# Free-energy decay in the energy-transport Poisson system: limits and scaling

## Balance laws and premises

Electrons of charge $-q$, density $n$ and temperature $T$ move in a homogeneous semiconductor with fixed doping $N_D(\mathbf x)$ and constant permittivity $\varepsilon$. The lattice stays at the uniform temperature $T_L$. The gas is nondegenerate in a parabolic band, so $w=\tfrac32 nk_BT$ and $\mu_c=k_BT\ln(n/N_c)$ with $N_c\propto T^{3/2}$. With particle flux $\mathbf J$, energy flux $\mathbf S$ and no generation or recombination,

$$\partial_t n=-\nabla\!\cdot\mathbf J,\qquad \partial_t w=-\nabla\!\cdot\mathbf S+q\mathbf J\cdot\nabla\phi-W,\qquad -\varepsilon\Delta\phi=q(N_D-n),$$

where $W=\tfrac32 nk_B(T-T_L)/\tau$. The device is insulated: the normal components of $\mathbf J$, $\mathbf S$ and $\nabla\phi$ vanish at its boundary, and the total charge is zero. Solutions are smooth with $n,T>0$.

The fluxes follow from the forces

$$\mathbf X_n=-\nabla\frac{\mu_c}{T}+\frac{q\nabla\phi}{T},\qquad \mathbf X_w=\nabla\frac1T$$

through a symmetric positive definite Onsager matrix, $(\mathbf J,\mathbf S)=\mathcal L(\mathbf X_n,\mathbf X_w)$.

## The decay law

Define

$$F=\int\left(w-T_Ls+\frac{\varepsilon}{2}|\nabla\phi|^2\right)dV,\qquad ds=\frac{dw}{T}-\frac{\mu_c}{T}\,dn .$$

Poisson's equation and the boundary condition turn the rate of field energy into $-\int q\phi\,\partial_tn\,dV$. Hence

$$\dot F=\int\left[\left(1-\frac{T_L}{T}\right)\partial_tw+\left(\frac{T_L\mu_c}{T}-q\phi\right)\partial_tn\right]dV .$$

Insert the balances and integrate by parts. The two terms $q\mathbf J\cdot\nabla\phi$ without a factor $T_L/T$ cancel, which leaves

$$\dot F=-T_L\int(\mathbf J\cdot\mathbf X_n+\mathbf S\cdot\mathbf X_w)\,dV-\int W\left(1-\frac{T_L}{T}\right)dV\equiv-P .$$

The first integrand is nonnegative because $\mathcal L$ is positive. The second equals $\tfrac32nk_B(T-T_L)^2/(\tau T)\ge0$. Therefore $\dot F\le0$.

## Dimensionless groups

For the scaling study, take uniform doping $N$, constant mobility $\mu$, and the closure

$$\mathbf J=-\frac{\mu}{q}\nabla(nk_BT)+\mu n\nabla\phi,\qquad \mathbf S=\tfrac52k_BT\,\mathbf J-c\,\frac{\mu k_B^2nT}{q}\nabla T,$$

with an assumed constant $c>0$. Its Onsager matrix is

$$\mathcal L=\frac{\mu nT}{q}\begin{pmatrix}1&\tfrac52k_BT\\ \tfrac52k_BT&(\tfrac{25}{4}+c)(k_BT)^2\end{pmatrix},$$

whose determinant is positive for $c>0$. Measure length and time in

$$\lambda_D=\sqrt{\frac{\varepsilon k_BT_L}{q^2N}},\qquad \tau_d=\frac{\varepsilon}{qN\mu},$$

density in $N$, temperature in $T_L$ and potential in $k_BT_L/q$. For a slab of length $L$ and a time step $\Delta t$, the remaining groups are

$$\theta=\frac{T}{T_L},\quad \gamma=\frac{\tau_d}{\tau},\quad p=\frac{\pi\lambda_D}{L},\quad \frac{\Delta t}{\tau_d},\quad c .$$

Here $p$ belongs to the lowest cosine mode; mode $m$ has $mp$ in its place. Since $\gamma\propto1/N$ and $p^2\propto1/(NL^2)$, the ratio $p^2/\gamma$ does not depend on doping.

With $\psi=q\phi/k_BT_L$ and $n$ now scaled, the free energy density in units of $Nk_BT_L$ is, up to a constant and a multiple of the conserved carrier number,

$$n\ln n-n+1+\tfrac32n(\theta-1-\ln\theta)+\tfrac12|\nabla\psi|^2 .$$

## Amplitude: weak and strong heating

In a uniform neutral gas, $\dot\theta=-(\theta-1)/\tau$ and $F\propto\theta-1-\ln\theta$. The logarithmic decay rate is

$$-\tau\frac{\dot F}{F}=\frac{(\theta-1)^2}{\theta(\theta-1-\ln\theta)}\simeq
\begin{cases}2-\tfrac23(\theta-1),&\theta\to1,\\[2pt] 1+(\ln\theta-1)/\theta,&\theta\to\infty.\end{cases}$$

Near equilibrium $F$ is quadratic in $\theta-1$ and decays at twice the temperature rate. For strong heating it is linear in $\theta$ to leading order and decays at the temperature rate. The midpoint value $3/2$ is reached at $\theta=$ 2.82.

## Length and relaxation time

Set $n=1+\nu\cos kx$ and $\theta=1+\vartheta\cos kx$, with $k=p$ in scaled units. Poisson's equation gives $\psi=-(\nu/p^2)\cos kx$. Joule heating is of second order, so linearisation yields

$$\tau_d\frac{d}{dt}\begin{pmatrix}\nu\\ \vartheta\end{pmatrix}=-A\begin{pmatrix}\nu\\ \vartheta\end{pmatrix},\qquad
A=\begin{pmatrix}1+p^2&p^2\\ \tfrac23(1+p^2)&bp^2+\gamma\end{pmatrix},\qquad b=\tfrac23(1+c).$$

The quadratic free energy is proportional to $(1+p^{-2})\nu^2+\tfrac32\vartheta^2$. With $G=\mathrm{diag}(1+p^{-2},\tfrac32)$, the product $GA$ is symmetric. Moreover $\det A=(1+p^2)(\tfrac23cp^2+\gamma)>0$ and $\mathrm{tr}\,A>0$. Both rates $r$ are thus real and positive, and an eigenmode has $F\propto e^{-2rt/\tau_d}$.

**Long device, $p\to0$ at fixed $\gamma\ne1$.** The charge and thermal rates are

$$r_c\simeq1+p^2\left[1+\frac{2}{3(1-\gamma)}\right],\qquad r_T\simeq\gamma+p^2\left[b-\frac{2}{3(1-\gamma)}\right].$$

At $\gamma=1$ the correction becomes linear, $r\simeq1\pm\sqrt{2/3}\,p$. The discriminant is $(1-\gamma)^2+\tfrac83p^2$ to leading order near this point, so the crossover lies at $|1-\gamma|=\sqrt{8/3}\,p$.

**Short device, $p\to\infty$.** Both rates grow as $p^2$:

$$r_\pm\simeq a_\pm p^2+\frac{a_\pm(1+\gamma)-\tfrac23c-\gamma}{2a_\pm-1-b},\qquad a_\pm=\tfrac12\left[1+b\pm\sqrt{(1-b)^2+\tfrac83}\right].$$

The dielectric and diffusive terms in $A_{11}$ are equal at $p=1$, or $L=\pi\lambda_D$.

**Fast energy relaxation, $\gamma\to\infty$.** Eliminating $\vartheta$ gives the slow rate

$$r\simeq1+p^2-\frac{2p^2(1+p^2)}{3\gamma}.$$

Its leading part is the isothermal drift-diffusion rate.

**Slow energy relaxation, $\gamma\to0$.** Let $r_0$ be a rate at $\gamma=0$. Differentiating the characteristic equation gives

$$r\simeq r_0+\gamma\,\frac{r_0-1-p^2}{2r_0-1-(1+b)p^2}.$$

If $p$ is small as well, the thermal rate is $\gamma+\tfrac23cp^2$; relaxation and heat conduction contribute equally at $p^2=3\gamma/(2c)$.

## Time step

Let implicit Euler evaluate fluxes, Joule heating, $W$ and $\phi$ at the new level 1, with space left continuous. In scaled variables the Hessian of $w-s$ in $(n,w)$ has diagonal entries $5/(2n)$ and $3n/(2w^2)$ and determinant $3/(2w^2)$, so it is positive definite. The field energy is a nonnegative quadratic form. Thus $F$ is convex, and the tangent inequality at the new level, followed by the same integration by parts, gives

$$F_1-F_0\le-\Delta t\,P_1\le0$$

for every $\Delta t>0$ for which the step has a solution with $n,T>0$.

For a linear eigenmode, put $z=r\Delta t/\tau_d$. Then $F_1=F_0/(1+z)^2$ and

$$F_0-F_1=\Delta t\,P_1\left(1+\frac z2\right),\qquad \frac{F_1}{F_0}\simeq\begin{cases}1-2z+3z^2,&z\to0,\\ z^{-2}(1-2/z),&z\to\infty.\end{cases}$$

The term $z/2$ is numerical dissipation. It equals the physical part at $z=2$.

## Numbers for a 4H-SiC solver test

The test prescribes $T_L=$ 300 K, $N=$ 10¹⁶ cm$^{-3}$, $L=$ 1000 nm, $\Delta t=$ 1 ps and, for a separate uniform hot start, $T=$ 3000 K. The model parameters are assumed: relative permittivity 10, mobility 500 cm$^2$/(V s), $\tau=$ 0.2 ps and $c=$ 2.5. The results below are those of this model.

| Quantity | Value |
|---|---|
| $\lambda_D$ | 37.8 nm |
| $\tau_d$ | 1.11 ps |
| $\gamma$ | 5.53 |
| $p$ | 0.119 |
| Lower and upper rate $r$ | 1.012 and 5.561 |
| Doping at $\gamma=1$ | 5.53 × 10¹⁶ cm$^{-3}$ |
| Length at $p=1$ | 119 nm |
| Step at $z=2$, lower rate | 2.18 ps |

Here $\gamma>1$, so the charge mode is the slower one. For it $z=$ 0.916, and numerical dissipation adds the fraction 0.458 to the physical part $\Delta t\,P_1$.

The scaled decay rates $r$ of the two modes are plotted against $\gamma$, varied through $\tau$, with $p=$ 0.119 and the assumed $c=$ 2.5 of the test held fixed. The limiting charge and thermal rates for $p\to0$ cross at $\gamma=1$, whereas the full rates stay apart. Between the vertical lines, which mark the crossover $|1-\gamma|=\sqrt{8/3}\,p$, the lower rate passes from the thermal to the charge branch.

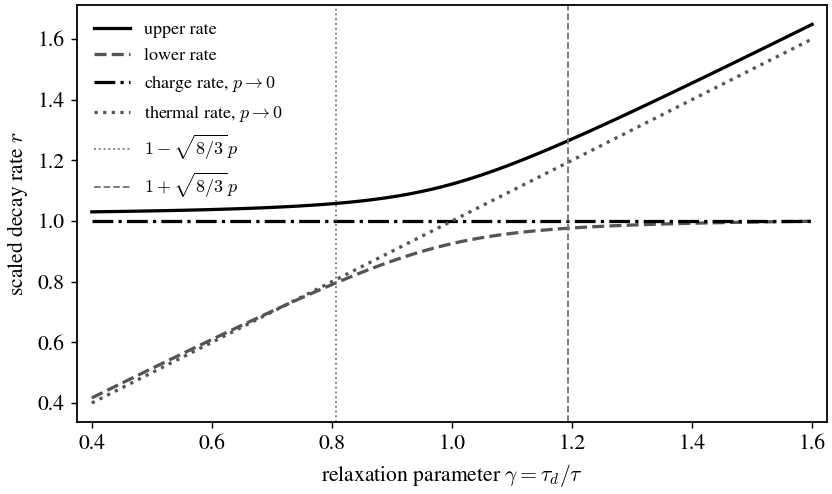

The hot start has $\theta_0=$ 10. One implicit step gives

$$\theta_1=1+\frac{\theta_0-1}{1+\Delta t/\tau},$$

which is 2.50. In units of $Nk_BT_L$ the free energy density falls from 10.0 to 0.876. The drop, 9.17, exceeds $\Delta t\,P_1=$ 6.75, as convexity requires.

The band gap bears on the premise of no generation. By energy conservation, an electron needs a kinetic energy of at least $E_g$ to create a pair across the gap. In a Maxwellian gas in a parabolic band, the fraction above $E_g$ is

$$f_g=\operatorname{erfc}\sqrt u+2\sqrt{\frac u\pi}\,e^{-u},\qquad u=\frac{E_g}{k_BT}.$$

With the compiled value $E_g=$ 3.26 eV (Deguchi 2016), the hot start has $f_g=$ 1.39 × 10⁻⁵.